Dear colleague,

An absorber added to the front of a balanced mask blank bows it again. In the thin-film limit, the same stress-thickness product added to the back removes that bow. Two modes of deformation suffice to show this and to find what finite film thickness changes.

Take an isotropic substrate of thickness ts, Young's modulus E and Poisson ratio ν, at fixed temperature, with neither chuck nor gravity acting. Assume linear elasticity, strains linear in the displacements, and uniform, bonded films. Let z run from the substrate's midplane toward the front. A film's stress s, equal in all in-plane directions and positive in tension, is the stress it carries when the substrate is held flat at its bare size.

The two modes are a stretch e and a curvature κ, with displacements

ux = (e − κz)x,  uy = (e − κz)y,  uz = κ(x² + y²)/2 + g(z).

The shear strains vanish, and both in-plane strains equal ε = e − κz. Choose g so that the stress along z vanishes. The in-plane stress is then s + Mε, where M is the layer's biaxial modulus; the substrate has s = 0 and M = Ms = E/(1 − ν). This stress depends on z alone, so the interior is in equilibrium and both faces are free. I call the edge free when its net force and moment per unit length vanish. These two conditions are those for a minimum of the energy per area,

U = ∫(Mε² + 2sε) dz.

The bow b is the height of the ends of a line of length L above its middle, so b = κL²/8. Negative b means a convex front.

In the smallest model, each film is a sheet without thickness or stiffness that carries a force per length equal to its stress-thickness product. Put Ff = sf tf at z = ts/2 and Fb = sb tb at z = −ts/2; films on the same face add their products. Then

U = Ms ts e² + Ms ts³κ²/12 + 2(Ff + Fb)e − (Ff − Fb)ts κ.

The modes decouple, and the minimum lies at

e = −(Ff + Fb)/(Ms ts),  κ = 6(Ff − Fb)/(Ms ts²).

The bow is therefore

b = 3(1 − ν)(sf tf − sb tb)L²/(4E ts²).

With a bare back this is Stoney's thin-film law. A back film of equal product, sign included, cancels the bow: compression in front needs compression behind.

For comparison, give every layer, substrate included, its thickness t, modulus M and centre height z. Summing over layers, define

A = ΣMt,  B = ΣMtz,  D = ΣMt(z² + t²/12),  N = Σst,  P = Σstz.

The edge conditions become Ae − Bκ = −N and Dκ − Be = P, whence

κ = (AP − BN)/(AD − B²).

For a single front film of modulus Mf, with η = tf/ts and m = Mf/Ms, this is the sheet curvature multiplied by

(1 + η)/(1 + 4mη + 6mη² + 4mη³ + m²η⁴) = 1 + (1 − 4m)η + O(η²).

The sheet law is thus the limit of small η and small mη. Flatness requires AP = BN. For one film on each face, write k = Mt for each layer, df = (ts + tf)/2 and db = (ts + tb)/2. The condition reads

Fb/Ff = [ks df + kb(df + db)]/[ks db + kf(df + db)].

This ratio is 1 for films of equal thickness and modulus, and it tends to 1 as both films become thin at fixed moduli.

Now take ts = 6.35 mm and L = 152 mm, and add a tantalum-based absorber 60 nm thick on top of the multilayer. The following are assumed parameters, so the results belong to this model blank:

Substrate: E = 70 GPa, ν = 0.2.
Multilayer, treated as one film: 280 nm, stress −400 MPa, modulus 200 GPa.
Back film: 200 nm, modulus 200 GPa.
Absorber: stress −300 MPa.

For the absorber's stiffness I assume bcc tantalum with a cube axis along z. Zero stress along z gives a strain −2C12 ε/C11 in that direction, so M = C11 + C12 − 2C12²/C11. The compiled room-temperature values (Blaschke), C11 = 260.2 GPa and C12 = 154.4 GPa, give 231 GPa.

The multilayer carries −112 N/m and the absorber −18 N/m. The bows at four stages follow, with the sheet result first and the finite-thickness result in brackets:

1. Multilayer alone: -550.06 nm (-549.86 nm).
2. Back film added at −560 MPa, matching the multilayer's product: 0 nm (0.02 nm).
3. Absorber added to the front: -88.40 nm (-88.30 nm).
4. Back stress changed to −650 MPa, matching both front films: 0 nm (0.06 nm).

The two calculations differ by less than 1 nm at every stage. Matching the products leaves a fraction 6.3 × 10⁻⁴ of the bow that you would have at stage 3.

The flat blank is still stretched. In the sheet model the front surface has the strain

e − κts/2 = −(4Ff − 2Fb)/(Ms ts).

Adding the absorber therefore lengthens the distance L on the front by 19.7 nm. Rebalancing the back removes the bow but just half of this lengthening, and leaves you with 9.85 nm.

Could any back stress remove both the bow and the lengthening? The plot shows both in the sheet model against the stress of the 200 nm back film, with the absorber in place and the lengthening counted from stage 2. The two lines cross zero at different stresses: the bow vanishes at −650 MPa, but the lengthening only at −740 MPa, where you would have a concave front with a bow of 88.4 nm.

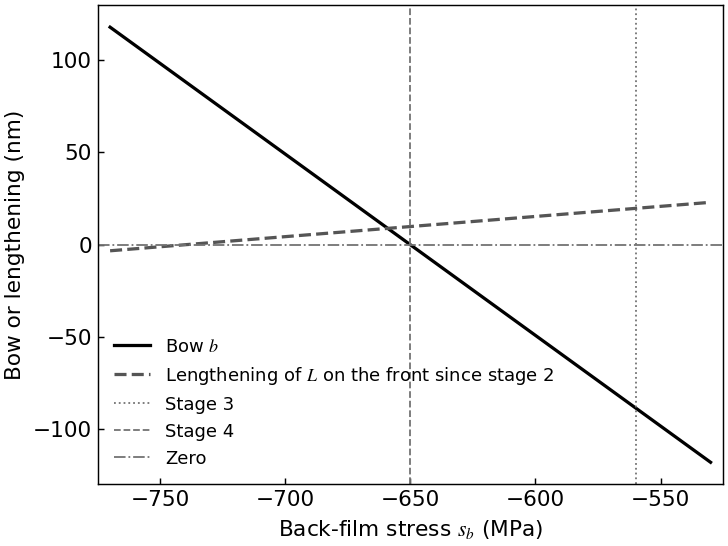

